## Energy loss omitted by an impact-parameter cutoff

A trajectory code follows a sputtered atom of mass $m$ and laboratory energy $E$ through gas atoms of mass $M$. Each gas atom is taken to be at rest, and collisions are elastic, classical and binary. The centre-of-mass energy is $E_c=ME/(m+M)$, and the interaction is repulsive,

$$V(r)=\frac{C}{r^s},\qquad C>0,\quad s>1 .$$

A collision with centre-of-mass deflection $\theta$ transfers the energy fraction $L\sin^2(\theta/2)$, where $L=4mM/(m+M)^2$. If the code ignores impact parameters $q$ above a cutoff $b$, it omits

$$\Delta S(b)=\int_b^\infty 2\pi q\,L\sin^2\frac{\theta(q)}{2}\,dq .$$

This is an area. At gas density $n$, the mean energy loss omitted per unit path is $nE\,\Delta S$. For large $b$ the general statement is

$$\Delta S(b)\simeq\frac{\pi L K^2\,b^{2-2s}}{4(s-1)E_c^2},\qquad K=C\sqrt\pi\,\frac{\Gamma\!\left(\frac{s+1}{2}\right)}{\Gamma\!\left(\frac s2\right)},$$

where $\simeq$ means that the ratio of the two sides tends to 1 as $b\to\infty$.

### A closed-form model: one radial coordinate, $s=2$

Let $a=(C/E_c)^{1/s}$, the distance at which $V=E_c$. With $u=q/r$ and polar angle $\varphi$, conservation of energy and angular momentum gives

$$\left(\frac{du}{d\varphi}\right)^2=1-u^2-\left(\frac aq\right)^s u^s .$$

For $s=2$ the potential merges with the centrifugal term. The orbit that starts at $u=0$ is

$$u=\frac{\sin\gamma\varphi}{\gamma},\qquad \gamma=\sqrt{1+\frac{a^2}{q^2}} .$$

It returns to $u=0$ at $\varphi=\pi/\gamma$, so the deflection is

$$\theta(q)=\pi\left(1-\frac{q}{\sqrt{q^2+a^2}}\right).$$

Solving for $q$ gives

$$q^2+a^2=\frac{\pi^2a^2}{\theta(2\pi-\theta)}=\frac{\pi a^2}{2}\left(\frac1\theta+\frac1{2\pi-\theta}\right).$$

Write $\theta_b=\theta(b)$. Since $2q\,dq=d(q^2+a^2)$, integration by parts yields

$$\Delta S=\pi L\left[-(b^2+a^2)\sin^2\frac{\theta_b}{2}+\frac12\int_0^{\theta_b}(q^2+a^2)\sin\theta\,d\theta\right].$$

With the sine integral $\mathrm{Si}(x)=\int_0^x(\sin t/t)\,dt$, this becomes

$$\Delta S=\pi L a^2\left\{\frac\pi4\Big[\mathrm{Si}(\theta_b)+\mathrm{Si}(2\pi-\theta_b)-\mathrm{Si}(2\pi)\Big]-\frac{\pi^2\sin^2(\theta_b/2)}{\theta_b(2\pi-\theta_b)}\right\}.$$

This holds for every $b>0$. At large $b$ the expression in braces is $\pi\theta_b/8+O(\theta_b^3)$, because the quadratic parts of its two terms cancel. Inserting

$$\theta_b=\pi\left(\frac{a^2}{2b^2}-\frac{3a^4}{8b^4}+\cdots\right)$$

gives

$$\Delta S=\frac{\pi^3La^4}{16\,b^2}\left[1-\frac34\frac{a^2}{b^2}+O\!\left(\frac{a^4}{b^4}\right)\right].$$

For $s=2$ the general statement has $K=\pi C/2$ and $C/E_c=a^2$. Its right-hand side is therefore $\pi^3La^4/(16b^2)$, the leading term of the model. The model also supplies the first correction.

### The same limit for any $s>1$

Let $r_m$ be the distance of closest approach and $y=V(r_m)/E_c$. At $r_m$ the orbit equation gives $q^2/r_m^2=1-y$, while $r_m=a\,y^{-1/s}$. Hence

$$q^2=a^2y^{-2/s}(1-y).$$

Setting $u=(q/r_m)\sin\chi$ in the orbit equation gives the exact deflection

$$\theta=\pi-2\int_0^{\pi/2}\frac{\sqrt{1-y}\;d\chi}{\sqrt{1-y+yG(\chi)}},\qquad G(\chi)=\frac{1-\sin^s\chi}{\cos^2\chi}.$$

The function $G$ is bounded, with limit $s/2$ at $\chi=\pi/2$. Large $q$ means small $y$, with $y\simeq(a/q)^s$, so the integrand may be expanded to first order in $y$:

$$\theta\simeq y\int_0^{\pi/2}G\,d\chi=y\,s\int_0^{\pi/2}\sin^s\chi\,d\chi=y\,\frac KC .$$

The middle step is an integration by parts with vanishing boundary terms. Since $C/E_c=a^s$,

$$\theta(q)\simeq\frac{K}{E_c\,q^s}.$$

Replacing $\sin^2(\theta/2)$ by $\theta^2/4$ in the tail then gives

$$\Delta S\simeq\frac{\pi LK^2}{2E_c^2}\int_b^\infty q^{1-2s}\,dq=\frac{\pi LK^2b^{2-2s}}{4(s-1)E_c^2}.$$

The integral converges because $s>1$. The relative corrections to $\theta$ are of order $(a/b)^s$, and so are those to $\Delta S$.

### Numbers for Al in neon process gas

Take masses of 26.98 amu for Al and 20.18 amu for Ne, which give $L=$ 0.9792, and $E_c=$ 1 eV. The strength $C$ is set by an assumed distance $a=$ 2 Å at this energy. The pair potential has $s=9$, for which $K/C=$ 3.657 . The closed-form model with $s=2$ uses the same $L$, $E_c$ and $a$.

In the table, "law" is the large-$b$ formula. "Full" is the closed form for $s=2$, and for $s=9$ it is the tail integral evaluated numerically with the exact deflection. Areas are in Å$^2$.

| $b$ (Å) | $s=2$, law | $s=2$, full | full/law | $s=9$, law | $s=9$, full | full/law |
|---|---|---|---|---|---|---|
| 3 | 3.37 | 2.52 | 0.74796 | 0.00783 | 0.00658 | 0.83983 |
| 4 | 1.90 | 1.60 | 0.84116 | 7.85 × 10⁻⁵ | 7.74 × 10⁻⁵ | 0.98587 |
| 8 | 0.474 | 0.453 | 0.95513 | 1.20 × 10⁻⁹ | 1.20 × 10⁻⁹ | 0.99997 |

All six ratios lie below 1, so at these cutoffs the law overestimates the omitted loss. In each row the ratio for $s=9$ is closer to 1 than the ratio for $s=2$.

The full omitted area for $s=2$ is compared with the large-$b$ law as the cutoff $b$ varies, with $a=$ 2 Å, $E_c=$ 1 eV and $L=$ 0.9792 held fixed. The two curves merge at large $b$. Below $b=a$ the law keeps rising as $b^{-2}$, while the full area levels off.

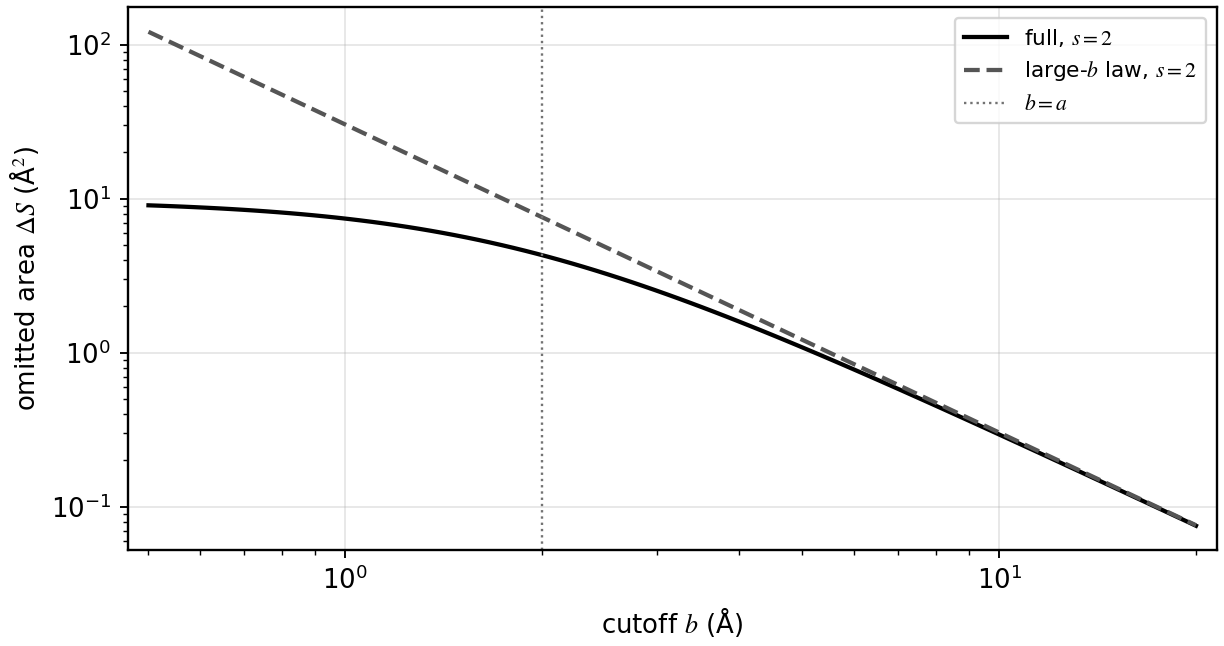

To express the omission as a share of the whole loss, divide $\Delta S(b)$ by $\Delta S(0)$. For $s=9$ the exact deflection gives $\Delta S(0)=$ 6.56 Å$^2$. A cutoff at 4 Å then omits a share of 1.18 × 10⁻⁵ of the energy loss. These areas and shares belong to the power-law model with the assumed $a$.

Doubling the cutoff divides the leading error by $2^{2s-2}$: by 4 for $s=2$ and by $2^{16}$ for $s=9$.